\subsection*{Problem 1. The ellipse through a third atom}

Two atoms $i$ and $j$ lie a distance $r_{ij}$ apart. Take the origin at their midpoint and the $x$ axis along the line from $i$ to $j$. A third atom $k$, distinct from both, has the coordinate $x$ and the distance $y\ge 0$ from this axis. The ellipses
\begin{equation}\label{eq:ellipse}
x^2+\frac{y^2}{C}=\frac{r_{ij}^2}{4},\qquad C>0,
\end{equation}
have one axis ending on $i$ and $j$ and a transverse axis of length $\sqrt{C}\,r_{ij}$. Express the value of $C$ for the ellipse through $k$ in terms of $X_{ik}=(r_{ik}/r_{ij})^2$ and $X_{jk}=(r_{jk}/r_{ij})^2$, and state when this ellipse exists.

\textbf{Solution.} With $u=2x/r_{ij}$ and $v=2y/r_{ij}$, atoms $i$ and $j$ sit at $u=-1$ and $u=+1$, and Eq.~\eqref{eq:ellipse} gives $C=v^2/(1-u^2)$. The squared distances are
\begin{equation}\label{eq:X}
X_{ik}=\frac{(1+u)^2+v^2}{4},\qquad X_{jk}=\frac{(1-u)^2+v^2}{4}.
\end{equation}
Their difference is $X_{ik}-X_{jk}=u$, and their sum obeys $2(X_{ik}+X_{jk})=1+u^2+v^2$. Eliminating $u$ and $v$ gives
\begin{equation}\label{eq:C}
C=\frac{2(X_{ik}+X_{jk})-(X_{ik}-X_{jk})^2-1}{1-(X_{ik}-X_{jk})^2}.
\end{equation}
This is the Baskes screening parameter. It applies for $|X_{ik}-X_{jk}|<1$, that is, when $k$ lies strictly between the two planes through $i$ and $j$ normal to the axis. Call this region the slab of the pair. An atom on the segment $ij$ is assigned the limiting value $C=0$. No ellipse of the family passes through an atom outside the slab.

\subsection*{Problem 2. Lattice values}

Let $r_{ik}=r_{jk}$, and let $\theta$ be the angle at $k$ in the triangle $ikj$. Find $C(\theta)$. Evaluate it for second neighbours $i,j$ with a common nearest neighbour $k$ in the honeycomb, diamond, fcc and bcc structures, and for three atoms forming a close-packed (equilateral) triangle.

\textbf{Solution.} For $X_{ik}=X_{jk}=X$, Eq.~\eqref{eq:C} reduces to $C=4X-1$. The law of cosines gives $1=2X(1-\cos\theta)$, so
\begin{equation}\label{eq:cot}
C=4X-1=\frac{1+\cos\theta}{1-\cos\theta}=\cot^2\frac{\theta}{2}.
\end{equation}
With $d$ the nearest-neighbour distance and $a$ the edge of the cubic cell, the values are:

\begin{center}
\begin{tabular}{lccccc}
\hline
Pair $ij$ & $r_{ik}^2$ & $r_{ij}^2$ & $X$ & $\cos\theta$ & $C$\\
\hline
honeycomb, second neighbours & $d^2$ & $3d^2$ & $1/3$ & $-1/2$ & $1/3$\\
diamond, second neighbours & $3(a/4)^2$ & $a^2/2$ & $3/8$ & $-1/3$ & $1/2$\\
fcc, second neighbours & $a^2/2$ & $a^2$ & $1/2$ & $0$ & $1$\\
bcc, second neighbours & $3a^2/4$ & $a^2$ & $3/4$ & $1/3$ & $2$\\
close-packed triangle & $d^2$ & $d^2$ & $1$ & $1/2$ & $3$\\
\hline
\end{tabular}
\end{center}

\subsection*{Problem 3. The meaning of $C=1$ and $C=3$}

For a general position of $k$, define $Q=(\mathbf r_k-\mathbf r_i)\cdot(\mathbf r_j-\mathbf r_k)$.

(a) Show that $Q\ge0$ holds if and only if $k$ lies in the slab with $C\le1$.

(b) Show that an atom in the slab with $C<3$ is closer than $r_{ij}$ to one end of the pair.

\textbf{Solution.} (a) In the coordinates of Problem 1, $Q=r_{ij}^2(1-u^2-v^2)/4$. Thus $Q\ge0$ places $k$ inside or on the sphere with diameter $ij$. Since $k$ differs from $i$ and $j$, this implies $|u|<1$. Within the slab $v^2=C(1-u^2)$, so
\begin{equation}\label{eq:Q}
Q=\frac{r_{ij}^2}{4}\,(1-u^2)(1-C),
\end{equation}
and $Q$ has the sign of $1-C$. This proves both directions.

(b) By Eq.~\eqref{eq:X}, the smaller of $X_{ik}$ and $X_{jk}$ is
\begin{equation}\label{eq:near}
\frac{(1-|u|)^2+C(1-u^2)}{4}<\frac{4-2|u|-2u^2}{4}\le1 ,
\end{equation}
where the first inequality uses $C<3$.

\subsection*{Problem 4. The screening factor}

Choose $0<C_{\min}<C_{\max}\le3$ and put $t=(C-C_{\min})/(C_{\max}-C_{\min})$. The interaction of a pair is multiplied by
\begin{equation}\label{eq:S}
S_{ij}=\prod_{k\ne i,j}s_k,\qquad
s_k=\begin{cases}0, & t\le0,\\ \left[1-(1-t)^4\right]^2, & 0<t<1,\\ 1, & t\ge1,\end{cases}
\end{equation}
with $s_k=1$ for atoms outside the slab.

(a) Show that $S_{ij}$ is unchanged by a uniform dilation, and that a pair at the shortest distance present in a structure has $S_{ij}=1$.

(b) For the assumed model values $C_{\min}=1$ and $C_{\max}=3$, find $S_{ij}$ for the second neighbours of Problem 2.

\textbf{Solution.} (a) Equation~\eqref{eq:C} and the slab condition contain ratios of distances, which a dilation preserves. A factor $s_k<1$ requires $C<C_{\max}\le3$. By Problem 3(b), a distance shorter than $r_{ij}$ would then exist, which is impossible for a shortest pair.

(b) The honeycomb, diamond and fcc second neighbours each have an atom with $C\le1$, so $S_{ij}=0$. For bcc, put $i$ at the origin and $j$ at $(a,0,0)$. The slab contains the sites $(a/2)(1,m,m')$ with $m$ and $m'$ odd, for which $u=0$ and $C=m^2+m'^2$. Four sites have $C=2$, each with $s_k=0.879$. The rest have $C\ge1+3^2>C_{\max}$ and $s_k=1$. The product of the four factors is $S_{ij}=0.597$.

\subsection*{Problem 5. All pairs in the diamond structure}

In units of $a/4$, the four bond vectors leaving the origin are
\begin{equation}
\mathbf e_0=(1,1,1),\quad \mathbf e_1=(1,-1,-1),\quad \mathbf e_2=(-1,1,-1),\quad \mathbf e_3=(-1,-1,1).
\end{equation}
The even sites are the integer combinations of $(2,2,0)$, $(2,0,2)$ and $(0,2,2)$. The odd sites are the even sites shifted by $\mathbf e_0$, and their bond vectors are $-\mathbf e_m$. Find the condition on $C_{\min}$ under which all nearest neighbours have $S_{ij}=1$ and all other pairs have $S_{ij}=0$.

\textbf{Solution.} Inversion through a bond midpoint exchanges the two sublattices, so we may put $i$ at the origin. Let $j$ be at $\mathbf R\ne0$ and define $p_m=\mathbf e_m\cdot\mathbf R$.

The product of $\mathbf e_m$ with each generating vector is a multiple of 4, and $\mathbf e_m\cdot\mathbf e_0$ is $3$ or $-1$. Every $p_m$ therefore equals 0 or 3 modulo 4. The $\mathbf e_m$ span space and sum to zero, so the $p_m$ sum to zero without all vanishing. The largest is positive, and hence
\begin{equation}\label{eq:p}
\max_m p_m\ge3 .
\end{equation}
Since $|\mathbf e_m|=\sqrt3$, this gives $|\mathbf R|\ge\sqrt3$. The bonds, of length $d=\sqrt3\,a/4$, are thus shortest pairs and have $S_{ij}=1$.

If $j$ is not bonded to $i$, take for $k$ the neighbour at an $\mathbf e_m$ with $p_m\ge3$. Then
\begin{equation}\label{eq:Qp}
Q=\mathbf e_m\cdot(\mathbf R-\mathbf e_m)=p_m-3\ge0 ,
\end{equation}
and Problem 3(a) gives $C\le1$. The condition $C_{\min}\ge1$ is therefore sufficient.

To show that it is necessary, consider the third neighbour $\mathbf R=(3,1,-1)$. For $k$ at $\mathbf e_0$ we have $X_{ik}=3/|\mathbf R|^2$ and $X_{jk}=8/|\mathbf R|^2$ with $|\mathbf R|^2=11$, so Eq.~\eqref{eq:C} gives $C=1$. An atom with $C<1$ would lie strictly inside the sphere with diameter $ij$, where $|2\mathbf r_k-\mathbf R|^2<11$. The components of $2\mathbf r_k-\mathbf R$ are odd integers, so each would have to be $\pm1$. Of the eight resulting points, those with coordinates all even or all odd are $(2,0,0)$ and $(1,1,-1)$. They have $p_0=2$ and $p_0=1$ and are not sites.

The smallest $C$ for this pair is thus 1. If $C_{\min}<1$, all its factors $s_k$ are positive and finitely many differ from 1, so $S_{ij}>0$. The required condition is
\begin{equation}\label{eq:cond}
C_{\min}\ge1 .
\end{equation}
The second neighbours are already removed at $C_{\min}=1/2$; it is the third neighbours that set the threshold.

\subsection*{Problem 6. A screened Tersoff model of silicon}

Model silicon as a static diamond lattice with the energy
\begin{equation}\label{eq:E}
E=\frac{1}{2}\sum_{i}\sum_{j\ne i}S_{ij}\left[A\,e^{-2\mu r_{ij}}-b_{ij}B\,e^{-\mu r_{ij}}\right],
\end{equation}
\begin{equation}\label{eq:b}
b_{ij}=\left(1+\zeta_{ij}^{\,n}\right)^{-1/(2n)},\qquad
\zeta_{ij}=\sum_{k\ne i,j}S_{ik}\,g(\phi_{jik}).
\end{equation}
Here $A$, $B$, $\mu$ and $n$ are positive constants, and $g$ is a positive function of the angle $\phi_{jik}$ at atom $i$. The premises of this Tersoff form are that the repulsive exponent is twice the attractive one, that $\zeta_{ij}$ has no explicit distance dependence, and that no distance cutoff is applied. The screening is that of Problem 4(b).

Assume an equilibrium bond length $d=0.235$~nm and a binding energy per bond $D=2.3$~eV as model parameters. Fix $\mu$ from the compiled elastic constants of silicon, $c_{11}=165.64$~GPa and $c_{12}=63.94$~GPa (Oses 2018).

\textbf{Solution.} Dilate the crystal uniformly to a bond length $\ell$. By Problems 4(a) and 5, the four bonds of each atom have $S_{ij}=1$ and all other pairs have $S_{ij}=0$, whatever $\ell$ is. Each bond has $\zeta_{ij}=3g(\phi_0)$ with $\cos\phi_0=-1/3$, so the bond order is a constant $b_0$. A minimum of depth $D$ at $\ell=d$ requires $A=De^{2\mu d}$ and $b_0B=2De^{\mu d}$. The energy per bond becomes
\begin{equation}\label{eq:V}
V(\ell)=D\left[e^{-2\mu(\ell-d)}-2e^{-\mu(\ell-d)}\right],\qquad V''(d)=2\mu^2D .
\end{equation}
The energy per atom is twice the energy per bond, and the volume per atom is $\Omega=a^3/8=8\ell^3/(3\sqrt3)$. Because $V'(d)=0$, the bulk modulus at equilibrium is
\begin{equation}\label{eq:K}
K=2\,\frac{\partial^2V}{\partial\Omega^2}\,\Omega=\frac{2d^2}{9\Omega}\,V''(d)=\frac{\mu^2D}{2\sqrt3\,d}.
\end{equation}
For a cubic crystal $K=(c_{11}+2c_{12})/3$, which here is 97.8~GPa. The model therefore has
\begin{equation}
\mu=\left(\frac{2\sqrt3\,Kd}{D}\right)^{1/2}=14.7\ \mathrm{nm}^{-1}.
\end{equation}

\subsection*{Problem 7. Separating the silicon model on a plane normal to a bond}

Take the $z$ axis along $\mathbf e_0$, with the origin on an even site. A site then has the height $z=p_0d/3$, and no atom lies in $0<z<d$. Shift the half crystal $z\ge d$ rigidly upward by $\delta\ge0$, holding the half $z\le0$ fixed.

(a) Find $S_{ij}$ for every pair.

(b) Find the tensile stress $\sigma(\delta)$, its maximum and the work of separation per unit area.

(c) What fraction of its binding energy does a stretched bond retain when its length equals the second-neighbour distance?

\textbf{Solution.} (a) The bonds that cross the gap are the vertical ones from $z=0$ to $z=d$. There are four kinds of pair.

\emph{Crossing bonds.} The slab of such a bond is the gap itself. It is empty, so $S_{ij}=1$.

\emph{Bonds within one half.} They keep the length $d$, and the shift shortens no distance. They remain shortest pairs, so $S_{ij}=1$.

\emph{Unbonded pairs within one half.} If $i$ has a crossing bond, its projection on $\mathbf r_j-\mathbf r_i$ is not positive. The atom $k$ of Eq.~\eqref{eq:Qp} therefore belongs to the same half. The triangle $ikj$ is unchanged, so $S_{ij}=0$.

\emph{Unbonded pairs across the gap.} Let $i$ be the lower atom, and choose $k$ before the shift. If $i$ is even, then $\mathbf e_0\cdot\mathbf R\ge3$ and the neighbour directly above $i$ serves. If $i$ is odd, its vertical bond points down and has a negative projection on $\mathbf R$, so Eq.~\eqref{eq:p} selects one of its three rising bonds. In both cases $z_k>z_i$ and $Q\ge0$. If $k$ is in the lower half, the shift raises $Q$ by $\delta(z_k-z_i)$. If $k$ is in the upper half, $ik$ is a crossing bond and $Q=(d+\delta)(z_j-z_k)\ge0$. Thus $C\le1$ persists, and $S_{ij}=0$.

(b) The same pairs interact at every $\delta$, and no bond changes direction, so all bond orders stay at $b_0$. The energy changes by $V(d+\delta)-V(d)$ per crossing bond. These bonds form a triangular lattice of side $a/\sqrt2$, with an area per bond $A_{111}=\sqrt3\,a^2/4=4d^2/\sqrt3$, equal to 0.128~nm$^2$. With tension counted positive,
\begin{equation}\label{eq:sigma}
\sigma(\delta)=\frac{V'(d+\delta)}{A_{111}}=\frac{2\mu D}{A_{111}}\left(e^{-\mu\delta}-e^{-2\mu\delta}\right).
\end{equation}
The stress is largest where $e^{-\mu\delta}=1/2$, at $\delta=(\ln2)/\mu=0.0471$~nm. The maximum stress and the work of rigid separation of the model are
\begin{equation}
\sigma_{\max}=\frac{\sqrt3\,\mu D}{8d^2}=21.2\ \mathrm{GPa},
\end{equation}
\begin{equation}
W=\int_0^\infty\sigma\,\mathrm d\delta=\frac{\sqrt3\,D}{4d^2}=2.89\ \mathrm{J\,m^{-2}}.
\end{equation}

(c) The second-neighbour distance is $r_2=\sqrt{8/3}\,d=0.384$~nm. Equation~\eqref{eq:V} gives the retained fraction
\begin{equation}
-\frac{V(r_2)}{D}=2e^{-\mu(r_2-d)}-e^{-2\mu(r_2-d)}=0.212.
\end{equation}
At this opening the model contains two kinds of pair of the same length $r_2$. A crossing bond has an empty slab and $S_{ij}=1$, while second neighbours within either half have a common neighbour at $C=1/2$ and $S_{ij}=0$. The ellipse construction thus distinguishes pairs to which any function of $r_{ij}$ alone would give equal weight.

How much stress do the crossing bonds still carry when they reach the second-neighbour distance? The plot shows $\sigma(\delta)$ from Eq.~\eqref{eq:sigma} for $d=0.235$~nm, $D=2.3$~eV and $\mu=14.7$~nm$^{-1}$: the stress peaks at 21.2~GPa and is still 8.5~GPa at $\delta=r_2-d=0.149$~nm. The area under the whole tail beyond this opening is the fraction 0.212 of the work of separation $W$.

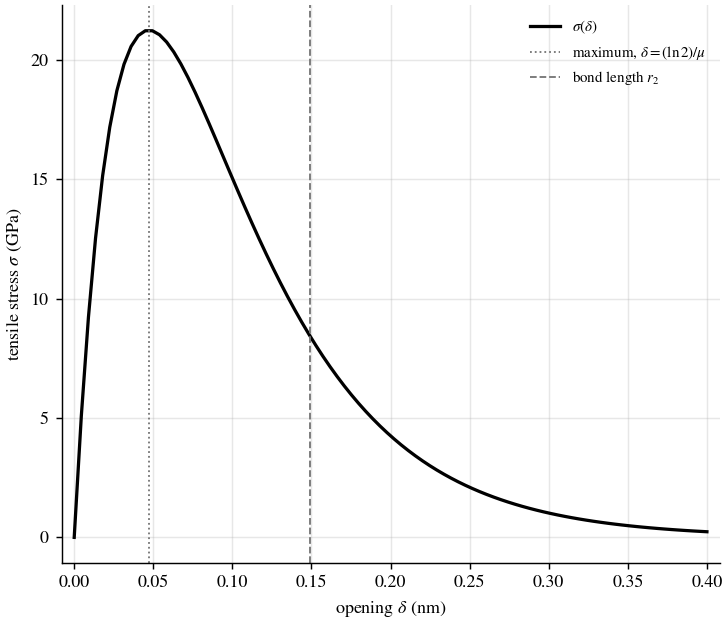

